# Generation–recombination noise: from one-step jumps to a trap in a GaN channel

A number $N$ of free carriers changes by single steps. In a short time $dt$, generation takes $N$ to $N+1$ with probability $g(N)\,dt$, and recombination takes $N$ to $N-1$ with probability $r(N)\,dt$. Both rates refer to the whole sample. They depend on the present $N$ but not on time or on earlier values, so the process is Markovian.

The rate $r$ vanishes at the lowest allowed $N$, and $g$ vanishes at the highest if there is one. All other rates are positive. We assume a normalisable stationary distribution with finite moments. Angle brackets denote ensemble averages, a prime denotes a derivative with respect to the jumping number, and $q$ is the positive elementary charge.

## Problem 1. The stationary distribution

Write the equation of motion for the probability $p_N(t)$ of finding $N$ carriers, and find its stationary solution.

> **Predict.** Can a stationary state carry a net flow of probability from small $N$ to large $N$?

**Solution.** State $N$ is entered by generation from $N-1$ and by recombination from $N+1$, and it is left by either kind of jump. The master equation is

$$\frac{dp_N}{dt}=g(N-1)p_{N-1}+r(N+1)p_{N+1}-[g(N)+r(N)]p_N. \tag{1}$$

Define the net flow across the link from $N$ to $N+1$ as

$$J_N=g(N)p_N-r(N+1)p_{N+1}.$$

Equation (1) then reads $dp_N/dt=J_{N-1}-J_N$, so in a stationary state all links carry the same flow. No probability crosses the lower boundary, and this common flow must therefore be zero. Hence

$$\frac{p_{N+1}}{p_N}=\frac{g(N)}{r(N+1)}. \tag{2}$$

Together with normalisation, this recursion fixes the distribution. The probabilities rise while $g(N)>r(N+1)$ and fall once the inequality reverses, so a peak lies where the two rates cross.

## Problem 2. Mean and variance

Derive equations of motion for $\langle N\rangle$ and for the variance $\sigma^2=\langle N^2\rangle-\langle N\rangle^2$.

> **Predict.** The difference $g-r$ moves the mean. Which combination of the rates spreads the distribution?

**Solution.** Multiply (1) by a function $F(N)$, sum over $N$, and shift the summation index in the two gain terms:

$$\frac{d\langle F\rangle}{dt}=\big\langle g(N)[F(N+1)-F(N)]\big\rangle+\big\langle r(N)[F(N-1)-F(N)]\big\rangle .$$

For $F=N$ the square brackets are $+1$ and $-1$, which gives

$$\frac{d\langle N\rangle}{dt}=\langle g-r\rangle. \tag{3}$$

For $F=N^2$ they are $2N+1$ and $-2N+1$, so that $d\langle N^2\rangle/dt=2\langle N(g-r)\rangle+\langle g+r\rangle$. Subtracting $2\langle N\rangle\,d\langle N\rangle/dt$ leaves

$$\frac{d\sigma^2}{dt}=2\big\langle (N-\langle N\rangle)(g-r)\big\rangle+\langle g+r\rangle. \tag{4}$$

The sum $g+r$ spreads the distribution, because a jump has squared length one whatever its direction. The first term opposes the spreading when the drift $g-r$ decreases with $N$.

## Problem 3. Relaxation time and stationary variance

Let the rates be smooth functions with a single balance point $N_0$, at which

$$g(N_0)=r(N_0)\equiv g_0,\qquad r'(N_0)>g'(N_0).$$

Replace both rates by their tangents at $N_0$. Find the relaxation time of the mean and the stationary variance, and determine how the omitted curvature scales with sample size.

> **Predict.** A variance of a number is dimensionless. Build one from the rate $g_0$ and a time $\tau$. Does a factor of 2 survive?

**Solution.** Put $x=N-N_0$ and evaluate all derivatives at $N_0$. The tangents give

$$g-r=-\frac{x}{\tau},\qquad g+r=2g_0+(g'+r')x,$$

where

$$\tau=\frac{1}{r'(N_0)-g'(N_0)}. \tag{5}$$

Equations (3) and (4) now form a closed pair:

$$\frac{d\langle x\rangle}{dt}=-\frac{\langle x\rangle}{\tau},\qquad \frac{d\sigma^2}{dt}=-\frac{2\sigma^2}{\tau}+2g_0+(g'+r')\langle x\rangle .$$

The mean deviation decays as $e^{-t/\tau}$. In the stationary state $\langle x\rangle=0$, and the second equation gives

$$\sigma^2=g_0\tau. \tag{6}$$

The two factors of 2 cancel: there are two kinds of jump, and the variance is damped at twice the rate of the mean. Equations (5) and (6) are the **Burgess generation–recombination theorem**.

For rates linear in $N$, the tangents are the rates themselves and no approximation has been made. For nonlinear rates, suppose that each has the form $\Omega\,\phi(N/\Omega)$, with $\Omega$ the sample size and $\phi$ a smooth function independent of $\Omega$. Then $g_0\propto\Omega$, $\tau$ is independent of $\Omega$, and $\sigma\propto\Omega^{1/2}$. Second derivatives of the rates scale as $1/\Omega$. At $|x|=\sigma$ the quadratic term of the drift is therefore of order $\Omega^0$, while the linear term is of order $\Omega^{1/2}$. Their ratio falls as $\Omega^{-1/2}$, which makes the tangent replacement a large-sample limit.

## Problem 4. Correlation function and spectrum

With the same linearised rates, find the stationary correlation function $C(t)=\langle x(0)x(t)\rangle$ and the one-sided spectrum, defined for frequencies $f\ge0$ by

$$S_N(f)=2\int_{-\infty}^{\infty}C(t)\,e^{-2\pi i f t}\,dt .$$

> **Predict.** Does a spontaneous fluctuation decay with the same time constant as a prepared deviation?

**Solution.** By the Markov property, the future of a given value $x(0)$ does not depend on how that value arose. Problem 3 thus gives its conditional mean at $t>0$ as $x(0)e^{-t/\tau}$, with the same time constant. Multiply by $x(0)$ and average over the stationary distribution. Stationarity makes $C$ even in time, so

$$C(t)=\sigma^2e^{-|t|/\tau}.$$

Its transform is a Lorentzian:

$$S_N(f)=4\sigma^2\int_0^\infty e^{-t/\tau}\cos(2\pi ft)\,dt=\frac{4g_0\tau^2}{1+(2\pi f\tau)^2}. \tag{7}$$

The spectrum has a low-frequency plateau $4g_0\tau^2=4\sigma^2\tau$ and drops to half of it at the corner frequency $f_c=1/(2\pi\tau)$. The substitution $u=2\pi f\tau$ confirms the normalisation:

$$\int_0^\infty S_N\,df=\frac{2\sigma^2}{\pi}\int_0^\infty\frac{du}{1+u^2}=\sigma^2 .$$

> **Predict.** Far above the corner, does the spectrum still depend on $\tau$?

For $f\gg f_c$, equation (7) tends to $4g_0/(2\pi f)^2$, which contains the jump rate and no relaxation time. The whole of (7) also follows from the Langevin equation

$$\frac{dx}{dt}=-\frac{x}{\tau}+\xi(t),\qquad \langle\xi(t)\xi(s)\rangle=2g_0\,\delta(t-s).$$

The noise strength $2g_0$ is the total jump rate. The one-sided spectrum of $\xi$ is $4g_0$, and multiplying it by the squared response $\tau^2/[1+(2\pi f\tau)^2]$ reproduces (7).

## Problem 5. From number noise to current noise

A uniform conductor of length $L$ is held at a fixed voltage $V$, small enough to leave $g$ and $r$ unchanged. Its carriers have a constant mobility $\mu$. Assign each carrier its mean drift velocity, and find the current noise caused by the changes in their number.

> **Predict.** How does this noise scale with the mean current $I$?

**Solution.** A carrier drifting at speed $\mu V/L$ contributes $q\mu V/L^2$ to the current. The mean current is $I=q\mu VN_0/L^2$, and its fluctuation is $\delta I=(I/N_0)\,x$. A spectrum scales with the square of such a factor, so

$$S_I(f)=\left(\frac{I}{N_0}\right)^2\frac{4g_0\tau^2}{1+(2\pi f\tau)^2}. \tag{8}$$

The noise grows as $I^2$, and $S_I/I^2$ is independent of the applied voltage.

Equation (8) assumes one conducting species. If $N$ electrons and $P$ holes appear and vanish in pairs, then $\delta P=\delta N$, while the current is proportional to $\mu_nN+\mu_pP$, with mobilities $\mu_n$ and $\mu_p$. The factor $1/N_0$ in (8) must then be replaced by

$$\frac{\mu_n+\mu_p}{\mu_nN_0+\mu_pP_0},$$

where $P_0$ is the hole number at balance. For $P_0=N_0$ this factor reduces to $1/N_0$.

## Problem 6. Three semiconductors

Find $\tau$ and $\sigma^2$ for the following mass-action models, in which $\rho$ and $\gamma$ are constants of the sample.

- **(a) Intrinsic.** Pairs are generated at a constant rate, $P=N$, and $r=\rho NP$.
- **(b) Near-intrinsic.** The rate laws are the same, but fully ionised dopants fix $N-P=\Delta\ge0$.
- **(c) Uncompensated donors.** There are $N_D$ donors and no acceptors or holes. Each neutral donor emits at rate $\gamma$. The capture rate is $\rho$ times the product of the numbers of free electrons and ionised donors.

> **Predict.** For constant $g$ and $r\propto N$, recursion (2) gives a Poisson distribution with variance $N_0$. Will these three variances lie above or below $N_0$?

**Solution.** (a) With $r=\rho N^2$ and $g'=0$, we have $1/\tau=2\rho N_0$ and $g_0=\rho N_0^2$. Therefore

$$\sigma^2=\frac{N_0}{2}.$$

(b) With $r=\rho N(N-\Delta)$, we have $1/\tau=\rho(N_0+P_0)$ and $g_0=\rho N_0P_0$. Therefore

$$\sigma^2=\frac{N_0P_0}{N_0+P_0}.$$

This returns to (a) for $P_0=N_0$. For $P_0\ll N_0$ it approaches $P_0$, so the minority population sets the variance.

(c) Each free electron leaves one ionised donor, so $g=\gamma(N_D-N)$ and $r=\rho N^2$. Hence $1/\tau=\gamma+2\rho N_0$. Balance requires $\gamma=\rho N_0^2/(N_D-N_0)$, and

$$\sigma^2=\frac{\rho N_0^2}{\gamma+2\rho N_0}=\frac{N_0(N_D-N_0)}{2N_D-N_0}.$$

For $N_0\ll N_D$ this approaches $N_0/2$. Near full ionisation it approaches $N_D-N_0$, the number of neutral donors.

> **Predict.** Invert the three variances. What pattern appears?

Since $g=r=g_0$ at balance, (5) and (6) combine to give

$$\frac{1}{\sigma^2}=\frac{r'}{r}-\frac{g'}{g}=\left.\frac{d}{dN}\ln\frac{r}{g}\right|_{N_0}. \tag{9}$$

Each population that enters these rates as a factor contributes its reciprocal. The three sums are $2/N_0$, $1/N_0+1/P_0$ and $2/N_0+1/(N_D-N_0)$. Each exceeds $1/N_0$, so all three variances lie below the Poisson value.

## Problem 7. A check without linearisation

Use (2) to compute the three variances directly for these small samples:

- (a) $N_0$ = 30;
- (b) $N_0$ = 40 and $P_0$ = 20;
- (c) $N_D$ = 60 and $N_0$ = 30.

> **Predict.** In the intrinsic sample, is the true mean equal to the balance point $N_0$?

**Solution.** Iterating (2), and labelling the states of (b) by the hole number, gives

$$\text{(a)}\quad p_N\propto\frac{N_0^{2N}}{(N!)^2},\qquad\text{(b)}\quad p_P\propto\frac{(N_0P_0)^P}{P!\,(P+\Delta)!},$$

$$\text{(c)}\quad p_N\propto\frac{(\gamma/\rho)^N}{(N_D-N)!\,(N!)^2},\qquad \frac{\gamma}{\rho}=\frac{N_0^2}{N_D-N_0}.$$

Normalise these weights and sum the first two moments.

| Sample | Variance from the distribution | Variance from the theorem |
|---|---|---|
| Intrinsic | 15.001 | 15.000 |
| Near-intrinsic | 13.308 | 13.333 |
| Donors | 10.050 | 10.000 |

The two columns agree within one percent in each case.

For the mean, the stationary form of (3) requires $\langle g\rangle=\langle r\rangle$. In (a) this says $\langle N^2\rangle=N_0^2$, so $\langle N\rangle^2=N_0^2-\sigma^2$. The mean lies below $N_0$, at 29.75 in this sample. The shift comes from the curvature of $r$, which the tangents omit.

## Problem 8. A deep trap under a gate

Model the channel of a GaN transistor with the following premises.

1. The channel is a uniform sheet of area $A$ at temperature $T$. Its capacitance to a gate at distance $d$ is $C_G=\varepsilon\varepsilon_0A/d$, with $\varepsilon$ the relative permittivity. The gate voltage is fixed, the drain bias is small, and the mobility is constant.
2. Free electrons obey Boltzmann statistics with an effective sheet density of states $n_c$. The contacts fix the Fermi level and exchange electrons with the channel much faster than the traps do. The number $N$ is averaged over this fast exchange, and $n_0=N_0/A$.
3. There are $N_T$ identical traps in the channel plane, at a depth $E_T$ below the band edge. Each is empty or holds one electron, with equal statistical weights. Exchange with the valence band is omitted.
4. A filled trap emits at rate $e_n$. An empty trap captures at rate $\kappa N/A$, with a constant coefficient $\kappa$.

Find the spectrum of the current noise caused by the traps.

> **Predict.** When a trap emits one electron, does $N$ rise by one?

**Solution.** The quantity that jumps by one is the number $K$ of empty traps, so we apply the theorem to $K$. Emission raises it and capture lowers it:

$$g(K)=e_n(N_T-K),\qquad r(K)=\frac{\kappa}{A}\,N(K)\,K .$$

In equilibrium, the Fermi function gives the ratio of filled to empty traps as $n_0/n_1$, where $n_1=n_c\,e^{-E_T/k_BT}$. Combining this ratio with $g=r$ yields

$$K_0=\frac{N_Tn_1}{n_0+n_1},\qquad e_n=\kappa n_1,\qquad g_0=\kappa n_0K_0 .$$

To find $N(K)$, let the channel potential change by $\delta\psi$. The band edge and the trap level both fall by $q\,\delta\psi$, so $E_T$ is unchanged and $N=N_0e^{q\delta\psi/k_BT}$. The charge of the sheet changes by $q(\delta K-\delta N)$, which must equal $C_G\,\delta\psi$. Eliminating $\delta\psi$ gives

$$\delta K=\delta N+N_G\ln\frac{N}{N_0},\qquad N_G=\frac{C_Gk_BT}{q^2}.$$

Differentiation gives $dN/dK=N/(N+N_G)$, so at balance

$$N'=\frac{N_0}{N_0+N_G}. \tag{10}$$

One emission raises $N$ by less than one. The remainder leaves through the contacts and is matched by a change in the gate charge.

> **Predict.** Use the pattern of (9) to write $1/\sigma_K^2$, the inverse variance of $K$. How many terms are there?

There are three, from the factors $K$, $N_T-K$ and $N(K)$:

$$\frac{1}{\sigma_K^2}=\frac{1}{K_0}+\frac{1}{N_T-K_0}+\frac{1}{N_0+N_G}. \tag{11}$$

Equation (5) gives the relaxation rate,

$$\frac1\tau=\kappa\left[n_1+n_0+\frac{n_0K_0}{N_0+N_G}\right]. \tag{12}$$

The terms describe emission, capture, and the change of the capture rate as $N$ responds to $K$. By (10), the relative current fluctuation is $\delta I/I=\delta N/N_0=\delta K/(N_0+N_G)$. Applying (7) to $K$ then gives

$$\frac{S_I(f)}{I^2}=\frac{1}{(N_0+N_G)^2}\,\frac{4g_0\tau^2}{1+(2\pi f\tau)^2}. \tag{13}$$

For $N_G\ll N_0$, we have $\delta N=\delta K$ to leading order, and (13) reduces to (8).

## Problem 9. The GaN channel in numbers

Take $T$ = 300 K. Give the layer between gate and channel the static dielectric constant of wurtzite GaN along the c axis, $\varepsilon$ = 10.4 (compiled value, Ioffe Institute). The band gap is 3.44 eV (compiled value, Wing 2021). The following are assumed parameters, so the results are those of the model:

- area $A$ = 10⁻⁵ cm² and gate distance $d$ = 25 nm;
- effective density of states $n_c$ = 2 × 10¹² cm⁻²;
- trap density $N_T/A$ = 10¹¹ cm⁻²;
- trap depth $E_T$ = 0.3 eV, which puts the level 3.14 eV above the valence band;
- capture coefficient $\kappa$ = 10⁻⁴ cm²/s.

Evaluate the noise as the gate raises $n_0$ from 1 × 10⁸ to 1 × 10¹¹ cm⁻², and check the linearisation. Then, at the highest density, deepen the trap by 0.1 eV.

> **Predict.** Is $\tau$ equal to the emission time $1/e_n$? Does the relative noise rise or fall as the channel fills?

**Solution.** The quantities independent of $n_0$ are $N_T$ = 1.00 × 10⁶, $N_G$ = 5.94 × 10⁵, $n_1$ = 1.82 × 10⁷ cm⁻² and $1/e_n$ = 5.48 × 10⁻⁴ s. Equations (11) to (13) give:

| $n_0$ (cm⁻²) | $K_0$ | $\sigma_K^2$ | $\tau$ (s) | $f_c$ (Hz) | $S_I(0)/I^2$ (Hz⁻¹) |
|---|---|---|---|---|---|
| 1 × 10⁸ | 1.54 × 10⁵ | 1.07 × 10⁵ | 6.94 × 10⁻⁵ | 2290 | 8.38 × 10⁻¹¹ |
| 1 × 10⁹ | 1.79 × 10⁴ | 1.71 × 10⁴ | 9.54 × 10⁻⁶ | 1.67 × 10⁴ | 1.79 × 10⁻¹² |
| 1 × 10¹⁰ | 1820 | 1810 | 9.96 × 10⁻⁷ | 1.60 × 10⁵ | 1.50 × 10⁻¹⁴ |
| 1 × 10¹¹ | 182 | 182 | 1.00 × 10⁻⁷ | 1.59 × 10⁶ | 2.87 × 10⁻¹⁷ |

By (12), $\tau$ is shorter than the emission time at every density. Down the table, fewer traps are empty, the corner moves up and the plateau falls.

To check the linearisation, differentiate $dN/dK$ once more, which gives $N''=N_0N_G/(N_0+N_G)^3$. Since $r'=(\kappa/A)(N_0+K_0N')$ and $r'<1/\tau$,

$$\frac{r''}{2}=\frac{\kappa}{A}\left(N'+\frac{K_0N''}{2}\right)<\frac{r'}{N_0+N_G}<\frac{1}{\tau\,(N_0+N_G)} .$$

The rate $g$ is linear. At $|\delta K|=\sigma_K$, the ratio of the quadratic to the linear term of the drift is therefore below $\sigma_K/(N_0+N_G)$. The largest value of this bound among the four densities is 5.50 × 10⁻⁴.

> **Predict.** A deeper trap emits more slowly. At fixed $n_0$, does that move the corner or the plateau?

For $n_0\gg n_1$ and $K_0\ll N_0+N_G$, the first term dominates (11) and the capture term dominates (12). Then

$$\sigma_K^2\simeq K_0\simeq\frac{N_Tn_1}{n_0},\qquad f_c\simeq\frac{\kappa n_0}{2\pi},\qquad \frac{S_I(0)}{I^2}\simeq\frac{4N_Tn_1}{\kappa n_0^2(N_0+N_G)^2}.$$

At the highest density the last expression gives 2.87 × 10⁻¹⁷ Hz⁻¹, within one percent of the table entry. The depth enters these limits through $n_1\propto e^{-E_T/k_BT}$, which appears in the plateau and is absent from the corner frequency.

With the trap 0.1 eV deeper and $\kappa$ unchanged, the full equations (12) and (13) give a corner at 1.59 × 10⁶ Hz, within one percent of its former value. The plateau drops by a factor of 47.8, to 6.00 × 10⁻¹⁹ Hz⁻¹. For a nearly filled deep trap in this channel, capture sets the relaxation time, and the number of empty traps sets the variance.

Can the spectrum tell a fuller channel from a deeper trap? The plot shows (13) at $T$ = 300 K for three densities $n_0$ with $E_T$ = 0.3 eV, and for the trap 0.1 eV deeper at the highest density, with all other parameters fixed. Filling the channel lowers the plateau and moves the corner up in frequency, whereas deepening the trap lowers the whole curve and leaves the corner almost where it was.

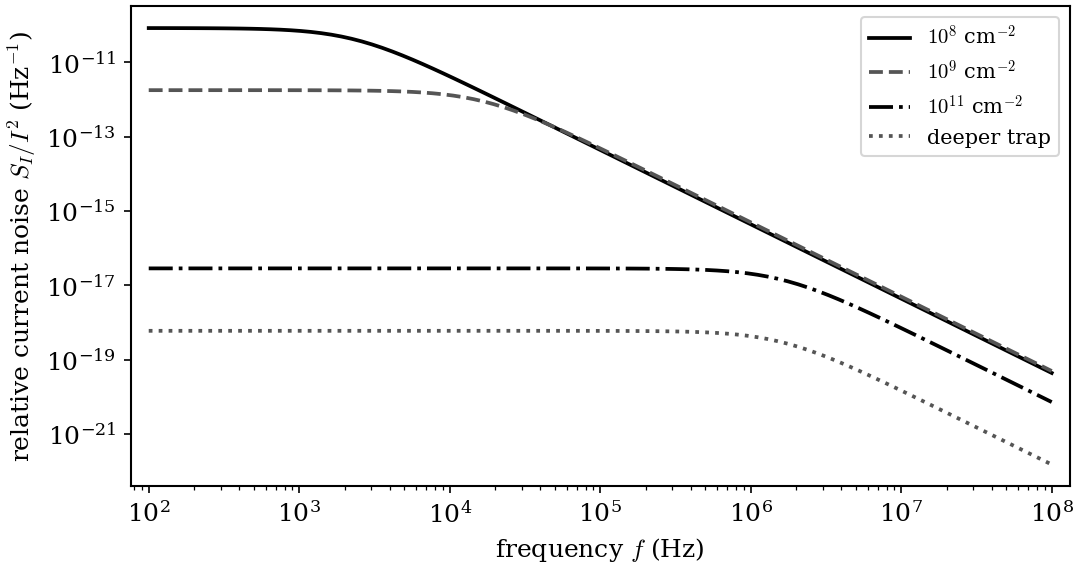

